\section*{Does a bouncing relay contact ever settle, and if so, when?}

\subsection*{Question}

I am modelling a stiff micromechanical relay with ruthenium contacts. The moving contact lands on the fixed one at $0.5\ \mathrm{m/s}$, and the actuator keeps pressing it down afterwards. I describe each impact by a coefficient of restitution, so the contact leaves with a fixed fraction of the speed it arrived with. My difficulty is that a fixed fraction of a nonzero speed is again nonzero. Every bounce is therefore followed by another, and I cannot find a last one.

Does this model ever give a closed switch? If it does, how long after first touch does that happen? And how do I allow for the restoring spring, whose force changes while the contact is in flight? I would like to see the assumptions and every step.

\subsection*{Answer}

The model gives a closed switch after a finite time. With first impact speed $v$, constant net closing acceleration $a$ and restitution coefficient $e<1$, the contact comes to rest a time $2ve/[a(1-e)]$ after first touch. There is indeed no last bounce, but the durations of the bounces form a convergent geometric series. Steps 1 to 4 prove this, steps 5 and 6 check it and count the bounces above a given height, steps 7 and 8 include the spring, and step 9 puts in numbers.

\subsubsection*{1. Premises and conventions}

Let $x$ be the opening between the two contact surfaces, so that $x=0$ means touching and a positive velocity $\dot x$ means opening. Time $t$ is counted from first touch. Speeds are magnitudes and are positive. The letter $e$ denotes the restitution coefficient throughout, and $\ln$ is the natural logarithm.

\begin{description}
\item[P1.] The moving part, called the armature, is a rigid body of mass $m$ with the single coordinate $x$. The fixed contact neither moves nor can be penetrated, so $x\ge 0$.

\item[P2.] Apart from the contact force, the armature feels a constant net force $-ma$ with $a>0$. This is the closing force of the actuator less the opening force of the spring. No gas damping or other friction acts during flight.

\item[P3.] An impact takes no time. It changes the velocity from $\dot x^-<0$ to
\begin{equation}
\dot x^+=-e\,\dot x^- ,
\label{eq:impact}
\end{equation}
with the same $e$ at every impact and $0<e<1$.

\item[P4.] The contact is passive. It exerts no force when $x>0$, it can push but cannot pull when $x=0$, and it supplies no mechanical energy to the armature.

\item[P5.] The armature arrives at $t=0$ with velocity $-v$, where $v>0$.
\end{description}

The \emph{total bounce time} $T$ is defined as the earliest time from which on $x$ stays zero. The first touch is impact number $0$, at $t_0=0$. Flight number $n$, for $n=1,2,\dots$, begins with impact $n-1$ and ends with impact $n$ at the time $t_n$.

\subsubsection*{2. A single flight}

Suppose that the armature leaves $x=0$ with speed $u>0$, and let $s$ be the time since it left. While $x>0$ the contact exerts no force (P4), so Newton's second law and P2 give $\ddot x=-a$. Integrating twice with $x=0$ and $\dot x=u$ at $s=0$ gives
\begin{equation}
\dot x=u-as,\qquad x=us-\tfrac12 as^2=s\left(u-\tfrac12 as\right).
\label{eq:flight}
\end{equation}
The opening is positive until the bracket vanishes, which fixes the duration $\tau$ of the flight. It is greatest when $\dot x=0$, at $s=u/a$, which fixes the height $h$:
\begin{equation}
\tau=\frac{2u}{a},\qquad h=\frac{u^2}{2a}.
\label{eq:tauh}
\end{equation}
The velocity at the end of the flight is $u-a\tau=-u$. The armature thus returns with the speed with which it left, and a flight does not reduce the speed available for the next impact.

\subsubsection*{3. The sequence of flights and its sum}

Let $u_n$ be the launch speed of flight $n$. By P5 and \eqref{eq:impact}, $u_1=ev$. By step 2, flight $n$ ends with velocity $-u_n$, and \eqref{eq:impact} turns this into $u_{n+1}=eu_n$. Induction on $n$ gives $u_n=e^nv$, and \eqref{eq:tauh} then gives
\begin{equation}
u_n=e^nv,\qquad \tau_n=\frac{2v}{a}\,e^n,\qquad h_n=\frac{v^2}{2a}\,e^{2n}.
\label{eq:sequence}
\end{equation}
Each $u_n$ is positive, so each impact launches another flight: the number of bounces is infinite, as you found.

Since the impacts take no time (P3), the time of impact $n$ is the sum of the first $n$ flight durations:
\begin{equation}
t_n=\sum_{j=1}^{n}\tau_j=\frac{2v}{a}\,S_n,\qquad S_n=e+e^2+\dots+e^n .
\label{eq:partial}
\end{equation}
The sum starts with the first power of $e$ because the first flight comes after the first impact. In the difference $S_n-eS_n$ all terms cancel in pairs except the first and the last, so $(1-e)S_n=e-e^{n+1}$. Dividing by $1-e$, which is nonzero, gives
\begin{equation}
t_n=\frac{2ve}{a(1-e)}\left(1-e^n\right).
\label{eq:tn}
\end{equation}
Because $0<e<1$, the power $e^n$ falls to zero as $n$ grows. The impact times therefore increase towards the finite limit
\begin{equation}
t_\infty=\lim_{n\to\infty}t_n=\frac{2ve}{a(1-e)} .
\label{eq:limit}
\end{equation}
All of the infinitely many impacts take place before $t_\infty$.

\subsubsection*{4. The contact stays closed afterwards}

The rule of following one flight after another determines the motion for $t<t_\infty$. To identify $t_\infty$ with the bounce time we also need the motion at later times, and this follows from the energy. Define
\begin{equation}
E=\tfrac12 m\dot x^2+max .
\label{eq:energy}
\end{equation}
The second term is the potential energy of the constant force in P2. Both terms are non-negative, since $x\ge0$ and $a>0$. During a flight $\dot E=m\dot x(\ddot x+a)=0$. Any change of $E$ is thus work done by the contact, and by P4 this work cannot be positive. Hence $E$ does not increase at any time.

Just after impact $n$ the armature is at $x=0$ with speed $e^{n+1}v$. Any time $t\ge t_\infty$ is later than that impact, whatever the value of $n$, so
\begin{equation}
0\le E(t)\le\tfrac12 mv^2e^{2n+2}\qquad\text{for every } n .
\label{eq:squeeze}
\end{equation}
The right side can be made as small as we please, which forces $E(t)=0$. A sum of two non-negative terms vanishes when each does, so $x=0$ and $\dot x=0$ for all $t\ge t_\infty$. Newton's law for the armature at rest then requires a steady contact force $ma$. This is a push, as P4 allows.

No earlier time has this property, because every interval ending at $t_\infty$ contains flights with $x>0$. The total bounce time is therefore $t_\infty$:
\begin{equation}
\boxed{\,T=\frac{2ve}{a(1-e)}\,}
\label{eq:T}
\end{equation}
Its range of validity is that of premises P1 to P5.

Three consequences follow from \eqref{eq:T}. First, $T$ tends to zero as $e\to0$ and grows without bound as $e\to1$. Second, multiplying out the inequality $T\le T_*$ shows that a prescribed settling time $T_*$ is met when
\begin{equation}
e\le\frac{aT_*}{2v+aT_*}.
\label{eq:design}
\end{equation}
Third, \eqref{eq:sequence} gives $e=\tau_2/\tau_1$, so the first two open intervals determine the whole bounce time without separate knowledge of $v$ and $a$:
\begin{equation}
T=\frac{\tau_1}{1-e}=\frac{\tau_1^2}{\tau_1-\tau_2}.
\label{eq:twoflights}
\end{equation}

\subsubsection*{5. Checks from momentum and energy}

The balance of momentum gives $T$ without adding up flight times. At impact $n$ the velocity jumps from $-e^nv$ to $+e^{n+1}v$, so the contact delivers the impulse $J_n=m(1+e)e^nv$. The impulses of all impacts, including impact $0$, add up to
\begin{equation}
J=\sum_{n=0}^{\infty}J_n=mv\,\frac{1+e}{1-e}.
\label{eq:impulse}
\end{equation}
Between the instant before first touch and the time $T$, the momentum goes from $-mv$ to zero, a change of $+mv$. In the same interval the constant force supplies the impulse $-maT$. Therefore
\begin{equation}
mv=J-maT,\qquad\text{so}\qquad aT=v\left(\frac{1+e}{1-e}-1\right)=\frac{2ve}{1-e},
\label{eq:momentum}
\end{equation}
in agreement with \eqref{eq:T}.

Likewise, impact $n$ removes the fraction $1-e^2$ of the kinetic energy $\tfrac12mv^2e^{2n}$ that arrives. The total loss is
\begin{equation}
\tfrac12mv^2\left(1-e^2\right)\sum_{n=0}^{\infty}e^{2n}=\tfrac12mv^2 .
\label{eq:loss}
\end{equation}
The impacts together absorb the whole kinetic energy of landing, as the final state of rest requires.

\subsubsection*{6. How many bounces exceed a given height}

Choose a threshold opening $\delta$ and count a bounce when its height is at least $\delta$. Write $h_0=v^2/(2a)$, so that $h_n=h_0e^{2n}$, and take $0<\delta\le h_0$. Taking logarithms of $h_0e^{2n}\ge\delta$ gives $2n\ln(1/e)\le\ln(h_0/\delta)$, where $\ln(1/e)$ is positive. The number of counted bounces is thus finite:
\begin{equation}
N=\left\lfloor\frac{\ln(h_0/\delta)}{2\ln(1/e)}\right\rfloor ,
\label{eq:count}
\end{equation}
where the brackets denote the integer part.

The last counted bounce ends at $t_N$. By \eqref{eq:tn}, the time that remains is $T-t_N=Te^N$. Inserting \eqref{eq:T} and using $ve^{N+1}=u_{N+1}=\sqrt{2ah_{N+1}}$ gives
\begin{equation}
T-t_N=\frac{2u_{N+1}}{a(1-e)}=\frac{2}{1-e}\sqrt{\frac{2h_{N+1}}{a}} .
\label{eq:tail}
\end{equation}
By the definition of $N$ we have $h_{N+1}<\delta\le h_N$. Since $h_{N+1}=e^2h_N$, this means $e^2\delta\le h_{N+1}<\delta$, and hence
\begin{equation}
\frac{2e}{1-e}\sqrt{\frac{2\delta}{a}}\;\le\;T-t_N\;<\;\frac{2}{1-e}\sqrt{\frac{2\delta}{a}} .
\label{eq:tailbound}
\end{equation}
As the threshold is lowered, the count grows like $\ln(1/\delta)$, while the time taken up by all the uncounted bounces shrinks like $\sqrt\delta$. The count thus diverges as $\delta\to0$, whereas the end of the last counted bounce converges to $T$.

\subsubsection*{7. A closing force that depends on the opening}

Now replace the constant force in P2 by $-m\alpha(x)$, keeping the absence of friction and the other premises. Assume that $\alpha$ is a smooth function and that
\begin{equation}
0<a_-\le\alpha(x)\le a_+\qquad\text{for}\qquad 0\le x\le\frac{e^2v^2}{2a_-}.
\label{eq:range}
\end{equation}
The potential energy is now $U(x)=m\int_0^x\alpha(x')\,dx'$, which is at least $ma_-x$ on this interval. At the upper end of the interval it is at least $\tfrac12me^2v^2$, the energy left after the first impact, so no flight goes beyond that end.

A force that depends on position alone conserves $\tfrac12m\dot x^2+U$. Each flight therefore still ends with its launch speed, and $u_n=e^nv$ continues to hold. Over a flight of duration $\tau_n'$ the velocity changes from $u_n$ to $-u_n$, so integrating $\ddot x=-\alpha(x)$ gives
\begin{equation}
2u_n=\int_0^{\tau_n'}\alpha\bigl(x(s)\bigr)\,ds,\qquad\text{hence}\qquad
\frac{2u_n}{a_+}\le\tau_n'\le\frac{2u_n}{a_-}.
\label{eq:flightbound}
\end{equation}
Summing over $n$ as in step 3 bounds the total time $T'$:
\begin{equation}
\frac{2ve}{a_+(1-e)}\le T'\le\frac{2ve}{a_-(1-e)} .
\label{eq:bounds}
\end{equation}
The argument of step 4 carries over with $U$ in place of $max$, because $U$ is positive for $x>0$ on the interval. The settling time is therefore finite for every closing force that satisfies \eqref{eq:range}.

\subsubsection*{8. Constant drive against a linear spring}

For your relay, take a constant drive force $F$ and a linear spring of stiffness $k$ that is relaxed at the opening $d$. The spring pulls towards opening with the force $k(d-x)$. Assume $F>kd$, so that the drive can hold the contact shut. The net closing force $F-k(d-x)$ corresponds to
\begin{equation}
\alpha(x)=a+\omega^2x,\qquad a=\frac{F-kd}{m},\qquad\omega^2=\frac{k}{m}.
\label{eq:spring}
\end{equation}
From here on, $a$ is the closing acceleration at the contact, and $T$ is the value of \eqref{eq:T} with this $a$.

\paragraph{The approach.} Let the drive be switched on with the armature at rest at $x=d$. The work of the net force over the travel equals the kinetic energy at first touch:
\begin{equation}
\tfrac12mv^2=\int_0^d\bigl[F-k(d-x)\bigr]\,dx=Fd-\tfrac12kd^2 .
\label{eq:landing}
\end{equation}
A time $s$ after switching on, the solution of $\ddot x=-a-\omega^2x$ with these initial conditions is $x=(d+a/\omega^2)\cos\omega s-a/\omega^2$. It first vanishes when $\cos\omega s=a/(a+\omega^2d)=1-kd/F$, so the approach takes the time
\begin{equation}
t_{\mathrm{c}}=\frac1\omega\arccos\left(1-\frac{kd}{F}\right).
\label{eq:approach}
\end{equation}

\paragraph{The flights.} With $x=0$ and $\dot x=u$ at $s=0$, the same equation of motion has the solution
\begin{equation}
x=\frac u\omega\sin\omega s-\frac{a}{\omega^2}(1-\cos\omega s)
=\frac2\omega\sin\frac{\omega s}{2}\left(u\cos\frac{\omega s}{2}-\frac a\omega\sin\frac{\omega s}{2}\right).
\label{eq:springflight}
\end{equation}
The last bracket vanishes when $\tan(\omega s/2)=\omega u/a$. This happens at a value of $\omega s/2$ below $\pi/2$, before the sine in front returns to zero, so it marks the end of the flight. With $u_n=e^nv$ from step 7, the total bounce time with the spring is
\begin{equation}
T_k=\frac2\omega\sum_{n=1}^{\infty}\arctan\frac{\omega ve^n}{a}.
\label{eq:Tk}
\end{equation}

\paragraph{The difference from constant acceleration.} Integrating the inequalities $1-y^2\le1/(1+y^2)\le1$ from $0$ to $z\ge0$ gives $z-z^3/3\le\arctan z\le z$. Apply this to each term of \eqref{eq:Tk}. The linear terms add up to $T$, and the cubic terms form a geometric series of ratio $e^3$, so
\begin{equation}
0\le T-T_k\le\frac{2\omega^2v^3}{3a^3}\,\frac{e^3}{1-e^3}.
\label{eq:difference}
\end{equation}
Now divide by \eqref{eq:T}, and use $1-e^3=(1-e)(1+e+e^2)$ and $h_1=e^2v^2/(2a)$:
\begin{equation}
0\le\frac{T-T_k}{T}\le\frac{2}{3(1+e+e^2)}\,\frac{kh_1}{ma}.
\label{eq:relative}
\end{equation}
For this relay, \eqref{eq:T} is thus an upper bound on the bounce time. Its excess is limited by the ratio of $kh_1$, the change of spring force over the height $h_1$, to the static contact force $ma$. The flights are shorter than at constant acceleration because the opening force of the spring weakens as the contact opens, which strengthens the net closing force.

\subsubsection*{9. Numbers for the ruthenium relay}

The landing speed is your $v=0.5\ \mathrm{m/s}$. For the stiff armature I assume a mass $m=1.0 \times 10^{-9}\ \mathrm{kg}$, a stiffness $k=200\ \mathrm{N/m}$ and a travel $d=500\ \mathrm{nm}$. The pair of ruthenium contacts enters the model through the restitution coefficient, for which I assume $e=0.6$. I also assume a counting threshold $\delta=1\ \mathrm{nm}$. The results below belong to this model relay and are not properties of ruthenium.

By \eqref{eq:landing}, the drive that produces the given landing speed is
\begin{equation}
F=\frac{mv^2}{2d}+\frac{kd}{2}=300\ \mu\mathrm{N}.
\end{equation}
The spring takes $kd=100\ \mu\mathrm{N}$ of this, leaving a static contact force $ma=200\ \mu\mathrm{N}$ and a closing acceleration $a=2.00 \times 10^{5}\ \mathrm{m/s^2}$. The kinetic energy that the impacts have to absorb is $125\ \mathrm{pJ}$. At constant acceleration, \eqref{eq:sequence} and \eqref{eq:tn} give the following first flights.

\begin{center}
\begin{tabular}{ccccc}
\hline
$n$ & $u_n$ (m/s) & $h_n$ (nm) & $\tau_n$ ($\mu$s) & $t_n$ ($\mu$s) \\
\hline
1 & $0.300$ & $225$ & $3$ & $3$ \\
2 & $0.180$ & $81$ & $1.80$ & $4.80$ \\
3 & $0.108$ & $29.2$ & $1.08$ & $5.88$ \\
4 & $0.0648$ & $10.5$ & $0.648$ & $6.53$ \\
5 & $0.0389$ & $3.78$ & $0.389$ & $6.92$ \\
6 & $0.0233$ & $1.36$ & $0.233$ & $7.15$ \\
7 & $0.0140$ & $0.490$ & $0.140$ & $7.29$ \\
\hline
\end{tabular}
\end{center}

The impact times in the last column converge to the total bounce time
\begin{equation}
T=\frac{2ve}{a(1-e)}=7.50\ \mu\mathrm{s}.
\end{equation}
By \eqref{eq:count}, $N=6$ bounces reach the threshold, and the last of them ends at $t_N=7.15\ \mu\mathrm{s}$. The infinitely many lower bounces together take $0.350\ \mu\mathrm{s}$, which lies between the limits $0.300\ \mu\mathrm{s}$ and $0.500\ \mu\mathrm{s}$ set by \eqref{eq:tailbound}.

For the spring, $\omega=4.47 \times 10^{5}\ \mathrm{s^{-1}}$ and $kh_1/(ma)=0.225$, so \eqref{eq:relative} limits the shortening of the bounce time to $7.65\,\%$. Summing \eqref{eq:Tk} gives $T_k=7.03\ \mu\mathrm{s}$, a shortening of $6.30\,\%$. The approach takes $t_{\mathrm{c}}=1.88\ \mu\mathrm{s}$ by \eqref{eq:approach}, so this relay spends longer bouncing than travelling to first touch. It is closed for good $7.50\ \mu\mathrm{s}$ after first touch at constant acceleration, and $7.03\ \mu\mathrm{s}$ after first touch when the variation of the spring force is included.

The bounce time rises ever more steeply with the restitution coefficient, while the variation of the spring force shortens it only slightly: $T_k$ stays between $T$ and the lower bound that follows from \eqref{eq:relative}. The figure shows all three against $e$, with $v=0.5\ \mathrm{m/s}$, $a=2.00 \times 10^{5}\ \mathrm{m/s^2}$ and $\omega=4.47 \times 10^{5}\ \mathrm{s^{-1}}$ held fixed. By \eqref{eq:design}, $T$ falls below the approach time $t_{\mathrm{c}}$ only when $e$ is less than about $0.27$, well under the assumed $0.6$.

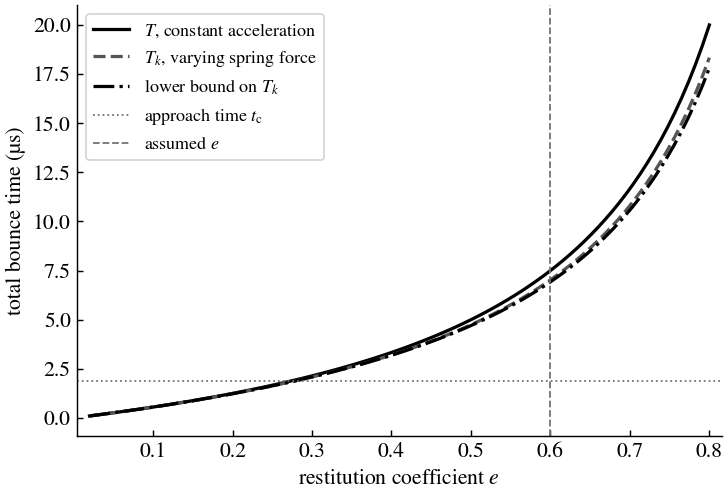

